# Birman–Schwinger principle and a bound on the number of levels

## Statement and conventions

A carrier of constant mass $m$ moves in three dimensions in a potential $V\le 0$ that is bounded, not identically zero, and vanishes outside some finite ball. Put

$$U=\frac{2mV}{\hbar^2}=-W,\qquad W=|U|,\qquad h=-\Delta-W .$$

A level $E$ of the carrier is an eigenvalue $2mE/\hbar^2$ of $h$. Levels are counted with multiplicity and without spin. For $\kappa>0$ let $N(\kappa)$ be the number of levels with $E<-\hbar^2\kappa^2/2m$, and define

$$R_\kappa=(-\Delta+\kappa^2)^{-1},\qquad K_\kappa=W^{1/2}R_\kappa W^{1/2}.$$

**Principle.** $N(\kappa)$ equals the number of eigenvalues of $K_\kappa$ above 1.

**Bound.**

$$N(\kappa)\le \operatorname{Tr}K_\kappa^2=\frac{1}{16\pi^2}\iint \frac{W(\mathbf x)\,W(\mathbf y)\,e^{-2\kappa|\mathbf x-\mathbf y|}}{|\mathbf x-\mathbf y|^2}\,d^3x\,d^3y .$$

The principle turns a search for levels into a count of eigenvalues of an integral operator. The bound then needs one integral over the potential.

## Derivation 1: follow the eigenvalues as the energy is lowered

**The kernel.** The Fourier transform of $e^{-\kappa r}/(4\pi r)$ is

$$\frac1p\int_0^\infty e^{-\kappa r}\sin(pr)\,dr=\frac{1}{p^2+\kappa^2},$$

so this function is the kernel of $R_\kappa$, and

$$K_\kappa(\mathbf x,\mathbf y)=W(\mathbf x)^{1/2}\,\frac{e^{-\kappa|\mathbf x-\mathbf y|}}{4\pi|\mathbf x-\mathbf y|}\,W(\mathbf y)^{1/2}.$$

Its square is integrable, because $W$ is bounded with bounded support and $1/r^2$ is integrable near the origin in three dimensions. Hence $K_\kappa$ is a Hilbert–Schmidt operator, and therefore compact. It is also self-adjoint and nonnegative. List its eigenvalues as $\mu_1(\kappa)\ge\mu_2(\kappa)\ge\dots\ge0$; they tend to zero along the list.

**A level is an eigenvalue 1.** Let $h\psi=-\lambda^2\psi$ with $\lambda>0$ and $\psi\ne0$. Then $(-\Delta+\lambda^2)\psi=W\psi$, so with $\varphi=W^{1/2}\psi$,

$$\psi=R_\lambda W^{1/2}\varphi,\qquad K_\lambda\varphi=\varphi .$$

Here $\varphi\ne0$, since $\varphi=0$ would give $\psi=0$. Conversely, let $K_\lambda\varphi=\varphi\neq0$ and set $\psi=R_\lambda W^{1/2}\varphi$. Then $W^{1/2}\psi=\varphi$, so $\psi\ne0$ and $(-\Delta+\lambda^2)\psi=W^{1/2}\varphi=W\psi$. The two linear maps are inverse to each other. The multiplicity of $-\lambda^2$ as an eigenvalue of $h$ is thus the multiplicity of 1 as an eigenvalue of $K_\lambda$.

**The eigenvalues fall as $\lambda$ rises.** Take $\lambda'>\lambda$ and let $f$ be the Fourier transform of $W^{1/2}\varphi$. Then

$$\langle\varphi,(K_\lambda-K_{\lambda'})\varphi\rangle=\int\frac{d^3p}{(2\pi)^3}\,|f(\mathbf p)|^2\left[\frac1{p^2+\lambda^2}-\frac1{p^2+\lambda'^2}\right]\ge0,$$

with strict inequality unless $W^{1/2}\varphi=0$. Suppose $\mu_j(\lambda')>0$, and let $S$ be the span of the first $j$ eigenvectors of $K_{\lambda'}$. Every unit vector $\varphi$ in $S$ has $\langle\varphi,K_{\lambda'}\varphi\rangle\ge\mu_j(\lambda')>0$, so $W^{1/2}\varphi\ne0$ and the inequality is strict. The unit sphere of $S$ is compact, so the minimum of $\langle\varphi,K_\lambda\varphi\rangle$ on it exceeds $\mu_j(\lambda')$. The min-max theorem gives $\mu_j(\lambda)>\mu_j(\lambda')$.

**They are continuous and tend to zero.** The bracket above is largest at $p=0$. Hence

$$|\mu_j(\lambda)-\mu_j(\lambda')|\le\|K_\lambda-K_{\lambda'}\|\le W_{\max}\left(\frac1{\lambda^2}-\frac1{\lambda'^2}\right),\qquad \mu_1(\lambda)\le\frac{W_{\max}}{\lambda^2}.$$

**Count the crossings.** If $\mu_j(\kappa)>1$, the curve $\mu_j(\lambda)$ passes through 1 exactly once for $\lambda>\kappa$. If $\mu_j(\kappa)\le1$, it does not reach 1 for any $\lambda>\kappa$. Each crossing contributes one to the multiplicity of a level below $-\hbar^2\kappa^2/2m$, and all such levels arise in this way. This proves the principle.

**The bound.** Each eigenvalue above 1 has a square above 1, and the other squares are nonnegative. Therefore

$$N(\kappa)\le\sum_j\mu_j(\kappa)^2=\operatorname{Tr}K_\kappa^2=\iint|K_\kappa(\mathbf x,\mathbf y)|^2\,d^3x\,d^3y,$$

and inserting the kernel gives the stated double integral.

## Derivation 2: count negative directions at one fixed energy

**Levels as negative directions.** Consider the quadratic form

$$Q(\psi)=\int\left(|\nabla\psi|^2+\kappa^2|\psi|^2-W|\psi|^2\right)d^3x$$

on functions that are square-integrable together with their gradient. Let $P$ be the spectral subspace of $h$ for energies below $-\kappa^2$. On $P$ the form is negative for every nonzero vector. If $P$ has finite dimension, a subspace of larger dimension contains a nonzero vector orthogonal to $P$, where $Q\ge0$. So $\dim P$ is the largest dimension of a subspace on which $Q$ is negative. When this number is finite, $h$ acts on $P$ as a finite Hermitian matrix, $P$ is spanned by eigenfunctions, and $\dim P=N(\kappa)$.

**Change of variable.** Let $A=(-\Delta+\kappa^2)^{1/2}$ and $\chi=A\psi$. This map is one-to-one from the domain of $Q$ onto all square-integrable functions, so it preserves dimensions. The form becomes

$$Q(\psi)=\langle\chi,(1-M)\chi\rangle,\qquad M=A^{-1}WA^{-1}.$$

If $M$ is compact, the largest dimension on which this form is negative is the number of eigenvalues of $M$ above 1. Compactness follows from the finite trace computed below.

**From $M$ to $K_\kappa$.** With $B=W^{1/2}A^{-1}$ one has $M=B^\dagger B$ and $K_\kappa=BB^\dagger$. If $M\chi=\mu\chi$ with $\mu\ne0$, then $K_\kappa(B\chi)=\mu B\chi$ and $B\chi\neq0$. The map $B^\dagger/\mu$ leads back. The nonzero eigenvalues of $M$ and $K_\kappa$ agree with multiplicity, which proves the principle.

**The trace in momentum space.** Let $\hat W(\mathbf k)=\int W e^{-i\mathbf k\cdot\mathbf x}d^3x$. In momentum space $M$ has the kernel

$$M(\mathbf p,\mathbf q)=\frac{\hat W(\mathbf p-\mathbf q)}{(2\pi)^3\sqrt{p^2+\kappa^2}\sqrt{q^2+\kappa^2}} .$$

Integrating its squared modulus, with $\mathbf k=\mathbf p-\mathbf q$, gives

$$\operatorname{Tr}M^2=\int\frac{d^3k}{(2\pi)^3}|\hat W(\mathbf k)|^2J(k),\qquad J(k)=\int\frac{d^3q}{(2\pi)^3}\frac{1}{(q^2+\kappa^2)(|\mathbf q+\mathbf k|^2+\kappa^2)} .$$

Use $1/(ab)=\int_0^1ds\,[sa+(1-s)b]^{-2}$ and shift $\mathbf q$ to complete the square. With

$$\int\frac{d^3q}{(2\pi)^3}\frac1{(q^2+D^2)^2}=\frac1{8\pi D},\qquad D^2=\kappa^2+s(1-s)k^2,$$

the remaining integral is

$$J(k)=\int_0^1\frac{ds}{8\pi\sqrt{\kappa^2+s(1-s)k^2}}=\frac{1}{4\pi k}\arctan\frac{k}{2\kappa}.$$

Since $\arctan t\le t$ for $t\ge0$, $J\le1/(8\pi\kappa)$. As $W$ is square-integrable, $\operatorname{Tr}M^2$ is finite, and $M$ is compact.

**Back to position space.** The Fourier transform of $e^{-2\kappa r}/(16\pi^2r^2)$ is

$$\frac1{4\pi k}\int_0^\infty e^{-2\kappa r}\frac{\sin kr}{r}\,dr=\frac{1}{4\pi k}\arctan\frac{k}{2\kappa}=J(k).$$

By the convolution theorem and Parseval's relation, $\operatorname{Tr}M^2$ is the stated double integral. The eigenvalues of $M$ above 1 number at most $\operatorname{Tr}M^2$, which proves the bound again.

## What each route assumes

Both routes use $V\le0$, constant $m$, $\kappa>0$ and three dimensions for the trace formula.

- **Derivation 1** uses bounded $W$ with bounded support, the min-max theorem for the compact operator $K_\lambda$, and the behaviour of its eigenvalues for all $\lambda>\kappa$.
- **Derivation 2** uses bounded and square-integrable $W$, the spectral theorem for $h$, and the single value $\kappa$. It needs no continuity or monotonicity in $\kappa$.

## Application: the spherical square well

Let $V=-V_0$ for $r<a$ and zero outside. Define $k_0=\sqrt{2mV_0}/\hbar$ and the dimensionless strength $g=k_0a$.

**Bound for all levels.** Since $e^{-2\kappa|\mathbf x-\mathbf y|}\le1$, the double integral without the exponential bounds $N(\kappa)$ for every $\kappa>0$, and so bounds the number $N$ of all levels below zero. Two unit balls with centres a distance $s\le2$ apart overlap in the volume $\frac{4\pi}{3}\left(1-\frac{3s}4+\frac{s^3}{16}\right)$. Hence

$$N\le\frac{g^4}{16\pi^2}\int_0^2\frac{4\pi s^2}{s^2}\,\frac{4\pi}3\left(1-\frac{3s}4+\frac{s^3}{16}\right)ds=\frac{g^4}{4}.$$

There is no level if $g<\sqrt2$.

**Exact threshold.** $h$ and $K_\kappa$ commute with rotations, so Derivation 1 applies in each angular-momentum channel $l$. For $l=0$, acting on $r$ times the wave function, the kernel of $K_\kappa$ tends to $k_0^2\min(r,r')$ on $0<r,r'<a$ as $\kappa\to0$. The eigenvalues rise continuously to those of the limit, so levels below zero correspond to limiting eigenvalues above 1. Differentiating the eigenvalue equation twice gives

$$\mu\varphi''=-k_0^2\varphi,\quad\varphi(0)=0,\quad\varphi'(a)=0\quad\Rightarrow\quad \mu_n=\frac{g^2}{(n-\frac12)^2\pi^2},\quad n=1,2,\dots$$

The first $l=0$ level exists if and only if $g>\pi/2$. For $l\ge1$ the radial form gains the nonnegative term $l(l+1)/r^2$, so no channel binds when $l=0$ does not. The exact threshold for binding is $g=\pi/2$. The condition $g<\sqrt2$ reaches the fraction 0.900 of it.

**Bound within one channel.** For $l=0$ the trace is

$$\sum_n\mu_n^2=k_0^4\int_0^a\!\!\int_0^a\min(r,r')^2\,dr\,dr'=\frac{g^4}{6}.$$

This excludes binding for $g<6^{1/4}$, which is the fraction 0.9964 of the exact threshold. The sharper result comes from leaving out the squares of the eigenvalues with $l\ge1$.

**Numbers for a model inclusion.** Take a spherical semiconductor inclusion whose conduction band edge lies below that of its host. The model has an assumed effective mass of 0.2 free-electron masses on both sides and an assumed depth $V_0$ of 0.3 eV. The three critical radii are:

- 1.127 nm from $g=\sqrt2$
- 1.247 nm from $g=6^{1/4}$
- 1.252 nm from the exact threshold

| Radius (nm) | $g$ | $g^4/4$ | $g^4/6$ | Exact $N$ |
|---|---|---|---|---|
| 1.0 | 1.25 | 0.620 | 0.413 | 0 |
| 1.2 | 1.51 | 1.29 | 0.857 | 0 |
| 2.0 | 2.51 | 9.92 | 6.61 | 1 |

The full bound excludes a level in the first row. In the second row it does not, but the $l=0$ bound does.

In the third row $\pi/2<g<\pi$, so there is one $l=0$ level. For $l=1$ the limiting eigenfunctions are $\varphi=\sin(kr)/(kr)-\cos(kr)$ with $k=k_0/\sqrt\mu$ and $(r\varphi)'=kr\sin(kr)=0$ at $r=a$. The largest eigenvalue is therefore $g^2/\pi^2<1$, and neither $l=1$ nor any higher channel binds. This confirms $N=1$.

The energy of that level follows from $\mu=1$ at finite $\kappa$. Inside the well $\varphi=\sin(qr)$ with $q^2=k_0^2-\kappa^2$, and matching to $e^{-\kappa r}$ gives $q\cot(qa)=-\kappa$. The solution is $E=$ −84.1 meV, measured from the host band edge.

The plot below shows the two largest $l=0$ eigenvalues of $K_\kappa$ and the largest $l=1$ eigenvalue against $\kappa a$, for the inclusion of radius 2.0 nm with the mass and depth assumed above. All three fall as $\kappa$ rises, but only the first $l=0$ eigenvalue starts above 1. It crosses 1 once, at $\kappa a=$ 1.33, and this crossing is the level just found.

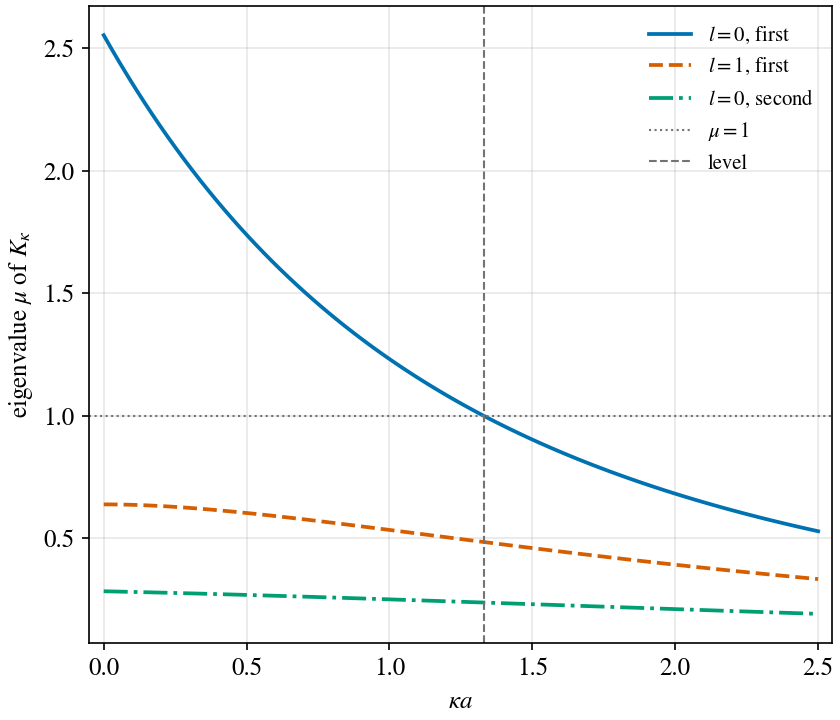

